# Cumulative drift in the maximum overlap method

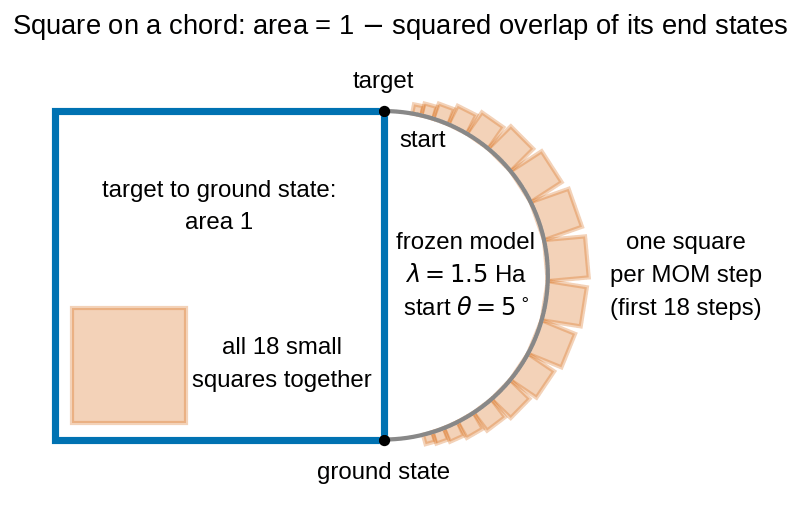

The maximum overlap method (MOM) tries to hold a self-consistent-field iteration on an excited state by filling the orbitals most like those of the previous step. The example is a frozen two-level model of one electron in a linear H₄ chain, with UHF/STO-3G parameters. A level shift $\lambda$ raises the empty orbital.

## Size of one step

Steps are longest halfway down the arc, where target and ground state mix equally. About eight of the widest orange squares would fit along a blue side, so even the worst step loses only about $(1/8)^2 \approx 0.016$ of squared overlap. Near both ends the loss is negligible.

## Size of the sum

Losses do not add along the path. The inset square pools all 18; the square of its side, measured against the blue side, is the total that a step-by-step monitor would record. The states at the two ends of the arc are orthogonal: their loss is 1.

When $\lambda$ dominates the other energies, doubling it roughly halves each chord and doubles the number of steps. Each small square shrinks to a quarter, the inset to half, and the blue square stays. Drift is therefore measured by overlap with the starting state, not with the previous one.